Appendix A. Limits and scaling of RATTLE for a rigid water dimer

A.1 Structure of the step

Let q and p collect the Cartesian positions and momenta of the atoms, let M be the constant diagonal mass matrix, and let H = ½pᵀM⁻¹p + V(q) with V smooth. Each fixed distance d_k between atoms i and j gives a constraint σ_k = ½(|r_i − r_j|² − d_k²) = 0. The Jacobian G = ∂σ/∂q is assumed to have full row rank. The motion lies on the manifold Γ defined by σ(q) = 0 and G(q)M⁻¹p = 0. A RATTLE step of length h is

p½ = p₀ − (h/2)[∇V(q₀) + G(q₀)ᵀλ],
q₁ = q₀ + hM⁻¹p½,     (A1)
p₁ = p½ − (h/2)[∇V(q₁) + G(q₁)ᵀμ],

where λ is fixed by σ(q₁) = 0 and μ by G(q₁)M⁻¹p₁ = 0. Both conditions are solved with zero residual unless a tolerance is stated.

Consistency. For a start on Γ with velocity v = M⁻¹p₀, the quantity 2σ_k(q₁)/h² tends to vᵀσ_k″v − [GM⁻¹(∇V + Gᵀλ)]_k as h → 0. Setting this to zero is the equation for the multiplier of the continuous motion. Since GM⁻¹Gᵀ is invertible, the implicit function theorem gives a smooth branch λ(h) starting at that multiplier, and this branch is used throughout. The velocity condition, expanded to order h, sends (λ + μ)/2 to the same limit. The step is therefore at least of first order.

Symplecticity. A symmetric matrix S gives dq∧S dq = 0 and dp∧S dp = 0. Hence neither the force kicks (S = V″) nor the free flight (S = M⁻¹) change the form dq∧dp. In a constraint kick the same argument removes the terms with σ_k″ and leaves dq∧d(Gᵀλ) = Σ_k dσ_k∧dλ_k. Thus

dq₁∧dp₁ − dq₀∧dp₀ = −(h/2) Σ_k [dσ_k(q₀)∧dλ_k + dσ_k(q₁)∧dμ_k].     (A2)

Both σ(q₀) and σ(q₁) vanish identically as functions of the starting point on Γ. The right side is zero, and the step preserves dq∧dp restricted to Γ.

Symmetry and order. Equations (A1) and their conditions are unchanged when (q₀, p₀, λ) is exchanged with (q₁, p₁, μ) and h with −h, so the step −h undoes the step h. They are also unchanged when h and all momenta change sign, so reversing the momenta retraces the trajectory. Suppose that one step differs from the continuous flow by Ch² + O(h³), with C a function of the state. A step h followed by a step −h then misses the start by 2Ch² + O(h³), which forces C = 0. By Gronwall's inequality the t/h local errors of order h³ add up to a global error O(h²), for a fixed time t and a trajectory in a compact part of Γ.

Momenta. The free flight changes neither p_i nor r_i × p_i. If V is invariant under translations and rotations, its forces have zero sum and zero moment. Each constraint contributes two opposite forces along the line joining its atoms, with the same property. Total momentum and total angular momentum are therefore conserved for any values of λ and μ.

A.2 Model dimer and dimensionless groups

Each molecule is a triangle held by three distance constraints, with masses m_O = 16 amu and m_H = 1 amu and total mass m = m_O + 2m_H. The assumed O–H length is d = 0.1 nm and the assumed H–O–H angle is β = 105°. Two molecules, A and B, move in a common plane in vacuum under the model potential

V = ½K(R − R₀)² + ¼κ(φ_A − φ_B)².

Here R is the distance between the centres of mass and R₀ its equilibrium value. The orientations φ_A and φ_B are measured in radians from an equilibrium arrangement and followed continuously. The stiffnesses are assumed to be K = 10 N/m and κ = 0.5 eV. All numbers below belong to this model.

Take states in which the centres move along the line joining them, φ_A = −φ_B = φ, and the angular momenta of the molecules about their centres are L and −L. Constraint forces do not move the centres, so R is a harmonic oscillator of reduced mass m_r = m/2 and angular frequency ω_s = √(K/m_r), integrated by the velocity Verlet scheme. Each molecule feels the torque −U′(φ), with U = ½κφ², and has the moment of inertia

I = 2m_H d²[1 − 2(m_H/m)cos²(β/2)].     (A3)

The constraint kicks exert no torque. The free flight carries the positions ρ_i relative to the centre into rotated copies ρ_i′, so that L½ = Σ m_i ρ_i × (ρ_i′ − ρ_i)/h = (I/h) sin(φ₁ − φ₀). The step reduces to

L½ = L₀ − (h/2)U′(φ₀),
sin(φ₁ − φ₀) = hL½/I,     (A4)
L₁ = L½ − (h/2)U′(φ₁).

Conversely, the three bond forces of a triangle span all in-plane forces with zero sum and zero moment, so each solution of (A4) is realised by some multipliers.

From here on H = L²/(2I) + U denotes the libration energy per molecule and E its initial value. The four quantities I, κ, E and h involve two dimensions, energy and time, and form two independent groups. With the libration frequency ω = √(κ/I), the amplitude a = √(2E/κ) and the peak angular speed Ω = ωa, choose

x = ωh,   y = Ωh = ax.

The stretch adds the group ω_s h, and the length of the run adds the number of steps n = t/h. Multiplying all masses by a factor and h by its square root leaves x, y and ω_s h unchanged.

A.3 The two limiting cases

Free rotation (x = 0). With κ = 0, both L and the energy are constant, and Ω = L/I is taken positive. Each step turns the molecule through θ = arcsin y, so for small y

θ/h = Ω[1 + y²/6 + O(y⁴)].

The computed rotation is too fast. As y approaches 1, θ ≈ π/2 − √(2(1 − y)), and the branch merges with the second solution π − θ. For y > 1 no multipliers satisfy the constraints, whatever iteration is used to seek them.

Small amplitude (y → 0). The sine in (A4) becomes its argument. The step is then a linear map with determinant 1 and trace 2 − x². For x < 2 it oscillates at the frequency

ω̃ = (2/h) arcsin(x/2) = ω[1 + x²/24 + 3x⁴/640 + O(x⁶)].

For x > 2 the amplitude grows by a factor e^γ per step, with cosh(γ/2) = x/2, as long as the linearisation applies. Just above the threshold γ/2 ≈ √(x − 2), and for large x, γ/2 ≈ ln x − 1/x². The stretch obeys the same formulas with ω_s in place of ω.

Define Q = L²/(2I) + (1 − x²/4)U. Substituting L₀ = L½ + hκφ₀/2 and L₁ = L½ − hκφ₁/2 gives

Q₁ − Q₀ = (κ/2)(φ₀ + φ₁)(φ₁ − φ₀ − hL½/I).     (A5)

The last factor vanishes for the linear map, so Q is conserved. For x < 2 the energy H = Q + x²U/4 stays for all times in a band, of relative width x²/4 to leading order.

The small-amplitude bound h = 2/ω and the free-rotor bound h = 1/Ω coincide at a = 1/2.

A.4 Leading errors at finite amplitude

The middle line of (A4) is the flow, over a time h, of a kinetic energy W(L) with W′ = arcsin(hL/I)/h, that is W = L²/(2I) + h²L⁴/(24I³) + O(h⁴). The step is a symmetric splitting of W + U. The Baker–Campbell–Hausdorff formula adds h²(W′²U″/12 − U′²W″/24) to this sum. Up to terms of order h⁴, the step therefore follows the Hamiltonian H + h²H₂, with

H₂ = L⁴/(24I³) + L²U″/(12I²) − U′²/(24I).     (A6)

Let x and y both be small. On the unperturbed orbit φ = a cos ψ, L = −Iωa sin ψ, with ψ = ωt,

H₂ = Eω²(a² sin⁴ψ + 3 sin²ψ − 1)/12.

The energy varies as −h²H₂, with extremes at the turning points and at φ = 0. Its peak-to-peak variation is

ΔH/E = x²/4 + y²/12.     (A7)

The phase average is ⟨H₂⟩ = Eω²(1/24 + a²/32). First-order perturbation theory in the action E/ω gives δω/ω = h² d⟨H₂⟩/dE. Since a² is proportional to E,

δω/ω = x²/24 + y²/16.     (A8)

The y² terms come from the sine in (A4), that is, from moving along chords between points of a curved manifold. They overtake the x² terms at a² = 2/3 in the frequency and at a² = 3 in the energy. Neither crossover depends on h.

The phase error δω·t is the global error of Section A.1 made explicit: it is quadratic in h and, to this order, linear in t. It reaches one radian at t_φ = 1/δω, so halving the step lengthens t_φ fourfold.

A.5 Finite tolerance

If the position iteration stops early, σ(q₁) varies with the starting point and the right side of (A2) need not vanish. The forward and backward steps also need not select the same multipliers. The conservation of both total momenta survives, because its proof did not use the values of λ and μ.

For a solvable case, keep the velocity condition satisfied. Assume that the position residual dilates both molecules uniformly by a factor 1 + s_j at step j, without changing φ, where |s_j| ≤ τ ≪ 1. The middle line of (A4) becomes

(1 + s₀)(1 + s₁) sin(φ₁ − φ₀) = hL½/I.

A free rotor keeps L, so its energy L²/[2I(1 + s_j)²] stays within a fraction of about 2τ of the undilated value and does not drift. For a libration of small amplitude, (A5) gives

Q₁ − Q₀ = −(s₀ + s₁ + s₀s₁)(U₁ − U₀).     (A9)

A constant residual makes the sum over steps telescope, and Q stays bounded. Drift requires a residual that varies along the orbit. Work to first order in τ and leading order in x, over many periods but with a total change |ΔQ| ≪ E. Then U₁ − U₀ = −Ex sin 2ψ, with ψ the phase at the middle of the step. Three cases follow.

Worst case. U passes between 0 and E four times per period, and n steps cover nx/(2π) periods. Therefore

|ΔQ|/E ≤ 4τxn/π.

Lagging residual. A free flight without constraint forces stretches a rotating molecule by a fraction (hL/I)²/2 to leading order. A solver that leaves a fixed part of this stretch is modelled by s₁ = τ sin²ψ and s₀ = τ sin²(ψ − x). In (A9) the term in s₁ averages to zero, and the term in s₀ leaves

ΔQ/E = −τx²n/2.

Q falls along the motion and also after the momenta are reversed, so reversibility is lost. The phase-plane area enclosed by the orbit shrinks with Q, so symplecticity is lost as well.

Random residual. Let s_j = ±τ with independent, equally likely signs. Each s_j enters two successive steps and contributes 2s_j Ex sin 2ψ. Adding the variances gives

ΔQ_rms/E = τx√(2n).

For τ ≪ x², the relative change |ΔQ|/E in the three cases reaches the width x²/4 of the band after

n_worst = πx/(16τ),   n_lag = 1/(2τ),   n_rand = x²/(32τ²)     (A10)

steps, where n_worst is a lower bound for any sequence of residuals. For a run of duration t, the choice τ ≤ πωh²/(16t) keeps the drift inside the band. A tolerance that shrinks as h² thus retains a second-order energy error.

A.6 Numbers for the model dimer

Equation (A3) gives I = 1.92 amu Å². The frequencies are ω = 50.2 ps⁻¹ and ω_s = 25.9 ps⁻¹. Set E = k_BT with T = 100 K, so that a = 0.186 and Ω = 9.31 ps⁻¹.

Of the limiting-case bounds on h, the smallest is that of the small-amplitude libration, 2/ω = 39.9 fs, against 2/ω_s = 77.3 fs for the stretch and 1/Ω = 107 fs for a free rotor of angular speed Ω. Since a² = 2k_BT/κ, the crossovers a = 1/2, a² = 2/3 and a² = 3 correspond to T = 725 K, 1930 K and 8700 K. The chosen state lies below all three, and the y² term of (A8) is a fraction 0.0517 of the x² term. Equations (A7) and (A8) give:

h (fs) | x | y | ΔH/E | δω/ω | t_φ (ps)
0.5 | 0.0251 | 0.00466 | 1.59 × 10⁻⁴ | 2.76 × 10⁻⁵ | 723
2 | 0.100 | 0.0186 | 0.00254 | 4.41 × 10⁻⁴ | 45.2
8 | 0.401 | 0.0745 | 0.0407 | 0.00706 | 2.83

For light hydrogen atoms, (A3) gives ω ≈ √(κ/(2m_H d²)) [1 + (m_H/m)cos²(β/2)], so the bound 2/ω scales as √m_H. Moving mass from oxygen to hydrogen at fixed m lowers ω and leaves ω_s unchanged. The two frequencies meet at I = κm_r/K, which corresponds to m_H = 4.40 amu. Beyond that mass the stretch sets the small-amplitude stability limit.

The three limiting-case bounds on $h$ are compared in the figure as functions of $m_H$, at fixed total mass $m$ = 18 amu and $E = k_BT$ with $T$ = 100 K. The libration bound $2/\omega$ rises from 39.9 fs at $m_H$ = 1 amu and crosses the constant stretch bound of 77.3 fs at 4.40 amu, so moving mass to hydrogen raises the smallest bound by at most a factor 1.94. The free-rotor bound $1/\Omega$ stays a factor $1/(2a)$ = 2.69 above the libration bound and is never the smallest.

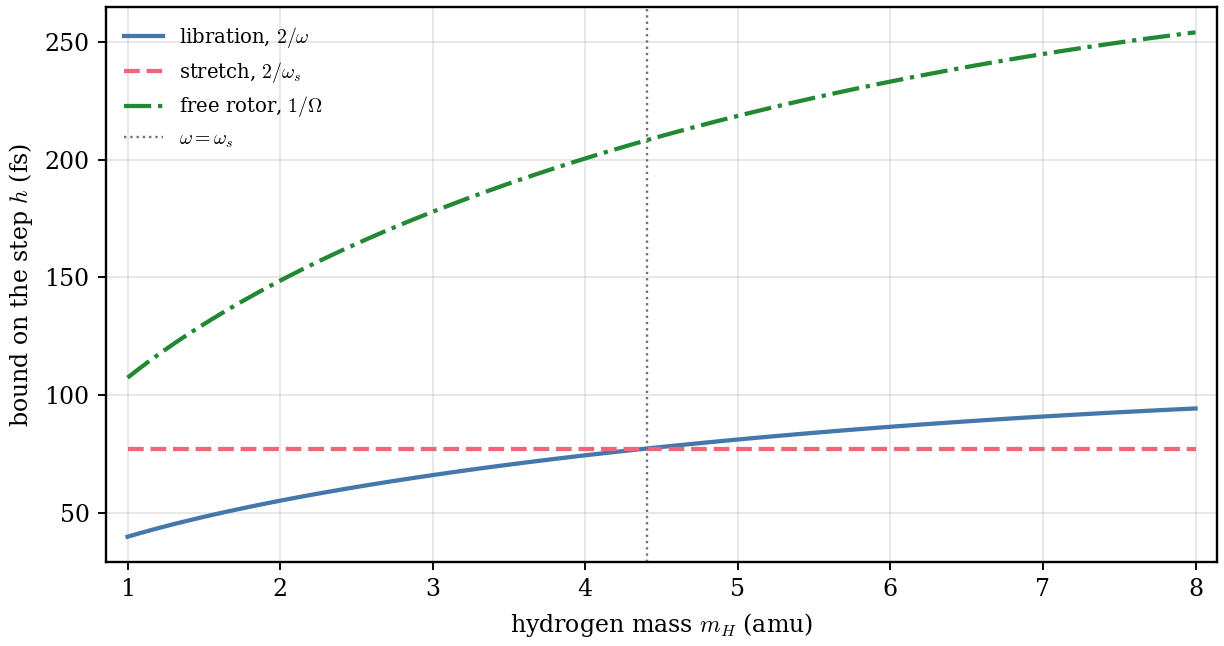

At h = 2 fs the crossovers (A10), expressed as times t = nh, are:

τ | t_worst (ns) | t_lag (ns) | t_rand (ns)
10⁻⁵ | 0.00394 | 0.100 | 6.29
10⁻⁷ | 0.394 | 10 | 6.29 × 10⁴
10⁻⁹ | 39.4 | 1000 | 6.29 × 10⁸

In a run of 1 ns at this step, the small-amplitude drift stays within the band x²/4 for τ ≤ 1.00 × 10⁻⁶ if the residual lags, and for τ ≤ 3.94 × 10⁻⁸ whatever the sequence of dilations.